FINAL ISLAND DENSITY AFTER ONE PULSE: RU ADATOMS ON GRAPHITE TERRACES
Solution key, 20 marks

QUESTION

One pulse of an atomic layer deposition process leaves n₀ separate Ru adatoms per unit area on a bare graphite terrace. The adatoms diffuse with diffusivity D. Two adatoms that meet form a stable, immobile dimer, and every dimer or larger island captures further adatoms. All capture numbers are equal.

(a) Show from the mean-field rate equations that the island density after complete consumption of the adatoms is n₀/e. (7 marks)
(b) Derive the same result by an independent method, starting from the atom inventory. (7 marks)
(c) State what each derivation assumes and which premises make the result independent of D. (3 marks)
(d) Evaluate the island density and the consumption time for two diffusivities. (3 marks)

MODEL AND CONVENTIONS

Let n(t) be the number of adatoms per area and N(t) the number of islands per area. An island contains two or more atoms. The premises are these.

1. At t = 0 all deposited atoms are single adatoms: n = n₀ and N = 0. No atoms arrive later and none desorb.
2. The terrace is uniform and has no trapping sites.
3. Islands do not move, dissociate or merge.
4. Each reaction rate is a product of mean densities, a diffusivity and a dimensionless capture number σ, which is the same for adatoms and for islands of every size.

An island is at rest, so adatoms and islands approach each other with diffusivity D. The capture rate per area is σDnN.

Two adatoms both move, so their relative diffusivity is 2D. Counting each pair once gives the pair factor n²/2. The dimer formation rate per area is therefore σ(2D)(n²/2) = σDn². Each such event removes two adatoms and creates one island.

With K = σD the rate equations are

dn/dt = −2Kn² − KnN   (1)
dN/dt = Kn²   (2)

K may vary with time, for instance because the temperature changes. It is taken as continuous and positive, and its time integral grows without bound. The last condition allows complete consumption, as shown below.

(a) FIRST DERIVATION: COUNTING OBJECTS

Step 1. Count all objects on the terrace, adatoms and islands together: M = n + N. Adding (1) and (2) gives

dM/dt = −Kn² − KnN = −KnM.   (3)

Both kinds of event lower the number of objects by one. Dimer formation turns two objects into one, and capture by an island does the same.

Step 2. Eliminate time. While n > 0, M decreases strictly and can serve as the independent variable. Dividing (2) by (3) gives

dN/dM = −n/M = −(1 − N/M).

The factor K has cancelled.

Step 3. Introduce the island fraction φ = N/M. Since N = φM, the left side is φ + M dφ/dM. The equation becomes

φ + M dφ/dM = −1 + φ,
M dφ/dM = −1.

At the start M = n₀ and φ = 0, so

φ = ln(n₀/M).   (4)

The two densities along the path are

N = M ln(n₀/M),
n = M[1 − ln(n₀/M)].

Step 4. Locate the end point. Complete consumption means n = 0, which requires φ = 1. Then ln(n₀/M) = 1 and M = n₀/e. All remaining objects are islands, so

N_final = n₀/e.   (5)

Step 5. Show that the end point is approached. Equation (1) can be written as

dn/dt = −Kn(n + M).

Its solution is n₀ times the exponential of −∫K(n + M)dt. The integrand is bounded on every finite time interval, so n stays positive at finite times. Hence φ < 1, and (4) gives M > n₀/e. Replacing n + M by the smaller quantity n₀/e yields the bound

n(t) ≤ n₀ exp[−(n₀/e) ∫₀ᵗ K dt′].

The integral of K grows without bound, so n tends to zero. Since n = M(1 − φ) and M stays above n₀/e, φ tends to 1 and N tends to n₀/e. Complete consumption is thus the limit of long time.

Marks: 2 for equation (3), 3 for the path (4), 2 for the end point.

(b) SECOND DERIVATION: ATOM INVENTORY BY ISLAND AGE

This derivation does not start from the adatom equation (1). It follows the atoms stored in islands of each age and requires the free adatoms and the stored atoms together to stay n₀.

Step 1. Define a capture clock

τ = ∫₀ᵗ K n dt′.

One island captures adatoms at the mean rate Kn. It therefore gains on average one atom per unit of τ.

Step 2. Count the islands by time of birth. During dt the density of new islands is Kn² dt = n dτ. The islands born between τ′ and τ′ + dτ′ thus have density n(τ′)dτ′. They start with two atoms, and at the later clock reading τ they hold on average 2 + (τ − τ′) atoms.

Step 3. Write the atom inventory. Free adatoms and atoms in islands add up to the deposited amount:

n(τ) + ∫₀^τ n(τ′)[2 + τ − τ′]dτ′ = n₀.   (6)

This is a linear Volterra equation with a continuous kernel, so it has one continuous solution. The equation may be continued mathematically to all τ ≥ 0. Its value at a given τ depends on earlier readings alone, so the continuation leaves the physical part unchanged.

Step 4. Take the Laplace transform L(p) = ∫₀^∞ n(τ)e^(−pτ)dτ with p > 0. The integral in (6) is a convolution of n with 2 + τ, whose transform is 2/p + 1/p². Hence

L(p)[1 + 2/p + 1/p²] = n₀/p.

The bracket equals (p + 1)²/p², so

L(p) = n₀p/(p + 1)² = n₀[1/(p + 1) − 1/(p + 1)²].

The inverse transforms of the two terms are e^(−τ) and τe^(−τ). Therefore

n(τ) = n₀(1 − τ)e^(−τ).   (7)

Step 5. Verify by substitution. With (7), the density of islands is

N(τ) = ∫₀^τ n dτ′ = n₀τe^(−τ).   (8)

The atoms gained after birth amount to

∫₀^τ n(τ′)(τ − τ′)dτ′ = ∫₀^τ N dτ′ = n₀[1 − (1 + τ)e^(−τ)].

The left side of (6) becomes

n₀e^(−τ)[(1 − τ) + 2τ − (1 + τ)] + n₀ = n₀,

as required.

Step 6. Find the end point. The density (7) first reaches zero at τ = 1. Equation (8) then gives N_final = n₀/e, in agreement with (5).

Step 7. Relate the clock to time. From dτ/dt = Kn and (7),

n₀ ∫₀ᵗ K dt′ = ∫₀^τ eˣ/(1 − x) dx.   (9)

The right side diverges as τ approaches 1. The clock therefore approaches 1 when the time integral of K grows without bound.

Marks: 3 for the inventory (6), 3 for its solution, 1 for the end point.

Agreement of the two paths. Adding (7) and (8) gives M = n₀e^(−τ), hence ln(n₀/M) = τ. The island fraction φ of the first derivation equals the capture clock τ of the second.

Check through the island sizes. Let n_s be the density of islands with s atoms. The size-resolved rate equations are dn₂/dτ = n − n₂ and, for s ≥ 3, dn_s/dτ = n_(s−1) − n_s. For islands of age u = τ − τ′ they give a Poisson distribution of the number of atoms gained, with mean u. At τ = 1 the islands born at τ′ have age u = 1 − τ′ and birth density n₀u e^(u−1)du. Multiplication by the Poisson factor e^(−u)u^(s−2)/(s−2)! and integration give

n_s = (n₀/e) ∫₀¹ u^(s−1)/(s−2)! du = (n₀/e)/[s(s−2)!].

The fractions of islands with 2, 3, 4 and 5 atoms are 1/2, 1/3, 1/8 and 1/30. Writing the general fraction as 1/(s−1)! − 1/s! shows that the sum from s = 2 telescopes to 1. The mean size is the sum of 1/(s−2)!, which is e. The final islands thus contain e × n₀/e = n₀ atoms per area, and the inventory closes.

(c) WHAT EACH DERIVATION ASSUMES

Both derivations use premises 1 to 3, the mean-field product form of the rates, and the dimer formation rate Kn². They differ in how they use the capture numbers.

First derivation. It needs the total capture rate of all islands, KnN, and no information about their sizes. Capture numbers σ_s that vary with island size leave (1) unchanged if their mean over all islands, Σσ_s n_s/N, equals the adatom capture number σ at every time. The derivation counts adatom losses event by event: two for a dimer, one for a capture.

Second derivation. It needs the same mean capture rate Kn for each island, whatever its size or age. This premise enters through the stored amount 2 + τ − τ′. Conservation of atoms replaces the adatom rate equation. Differentiating (6) with respect to τ gives

dn/dτ + 2n + N = 0,

which is (1) expressed in the capture clock. The inventory and the rate equations are therefore consistent.

Origin of the independence from D. Dividing (1) by (2) gives

dn/dN = −2 − N/n.

D and σ enter both rates through the common factor K, which cancels. They set the speed along the path and leave the path unchanged. If atoms arrive at a rate F per area during the reaction and desorb with rate constant k, the right side gains the term (F − kn)/(Kn²). K then remains in the path equation. Premise 1 removes this term.

Origin of the factor 1/e. Suppose the dimer formation rate is rKn² with a constant r. The path equation becomes dn/dN = −2 − N/(rn), which still contains no D. The end point changes with r. For r = 1/2 the equations in the capture clock are dN/dτ = n/2 and dn/dτ = −n − N. With the given initial values their solution is

N = n₀e^(−τ/2) sin(τ/2),
n = n₀e^(−τ/2)[cos(τ/2) − sin(τ/2)].

The adatoms are consumed at τ = π/2, and the final density is n₀e^(−π/4)/√2 = 0.322 n₀ instead of n₀/e = 0.368 n₀. Omitting the factor 2 in the relative diffusivity of two adatoms produces this smaller value. Equality of the capture numbers, together with the correct pair rate, fixes r = 1 and the factor 1/e.

Marks: 1 for the common premises, 1 for the difference between the derivations, 1 for the cancellation of K.

(d) NUMERICAL EVALUATION

The graphite lattice constant is a = 2.461 Å at 300 K (compiled value, Wikipedia). The hexagonal surface cell has area

A = (√3/2)a² = 0.0525 nm².

The pulse leaves 0.01 Ru adatoms per surface cell. Hence

n₀ = 0.01/A = 1.91 × 10¹³ cm⁻²,
N_final = n₀/e = 7.01 × 10¹² cm⁻².

The length N_final^(−1/2), the side of a square containing one island on average, is 3.78 nm.

For the consumption time, take a constant assumed capture number σ = 3 and two assumed diffusivities, D = 10⁻¹² cm²/s and D = 10⁻¹⁰ cm²/s. The times below belong to this model.

Let t₁ be the time at which the fraction 0.01 of the initial adatoms remains. Equation (7) gives (1 − τ₁)e^(−τ₁) = 0.01, with the root τ₁ = 0.9735. For constant K, equation (9) becomes

t₁ = J/(σDn₀),
J = ∫₀^τ₁ eˣ/(1 − x) dx = 7.78.

The first derivation gives the same time. Put m = M/n₀ in (3) and use n = M(1 + ln m). Then

σDn₀t₁ = ∫ dm/[m²(1 + ln m)],

with limits from e^(−τ₁) to 1. The substitution m = e^(−x) turns this integral into J.

Results:

D = 10⁻¹² cm²/s: t₁ = 0.136 s, N_final = 7.01 × 10¹² cm⁻²
D = 10⁻¹⁰ cm²/s: t₁ = 0.00136 s, N_final = 7.01 × 10¹² cm⁻²

At t₁ the island density has reached the fraction τ₁e^(1−τ₁) = 0.99964 of its final value in both cases. The consumption time is inversely proportional to D, while the final island density is n₀/e for both diffusivities.

With D = 10⁻¹⁰ cm²/s the island density rises 100 times sooner than with D = 10⁻¹² cm²/s, yet both curves level off at n₀/e. The plot shows N(t) from (8) and (9) on a logarithmic time axis, with σ = 3 and n₀ = 1.91 × 10¹³ cm⁻² held fixed.

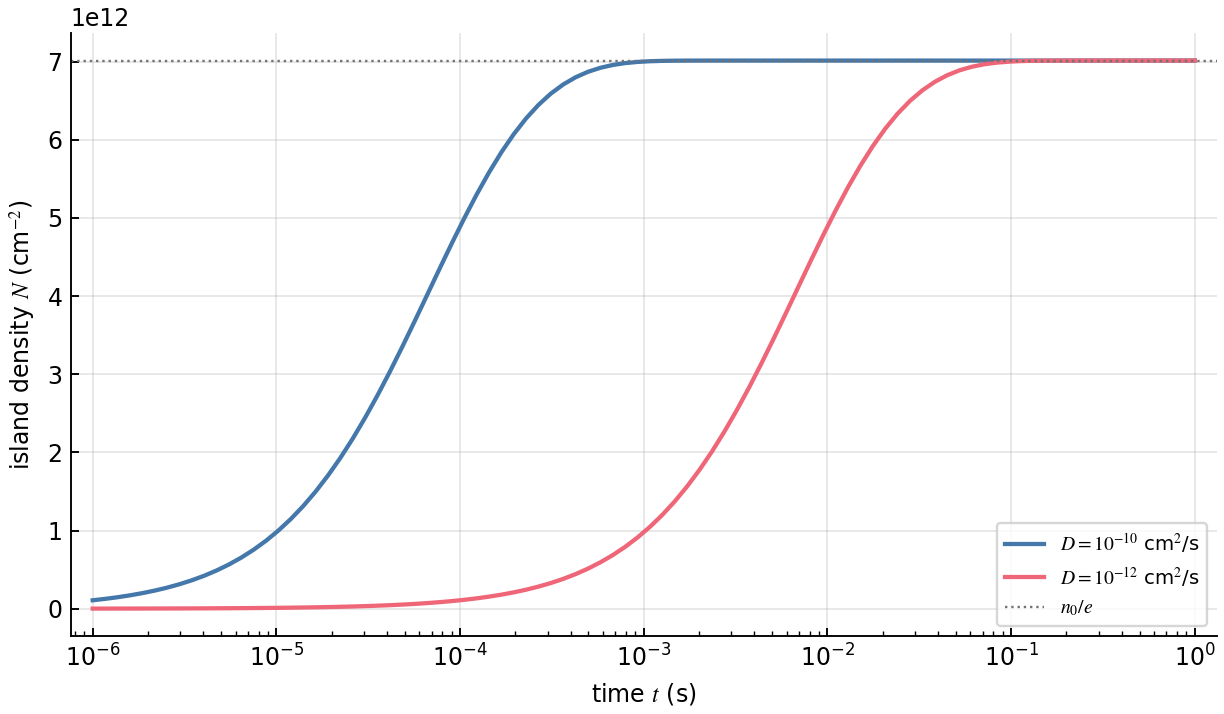

Marks: 1 for n₀, 1 for N_final, 1 for the two times.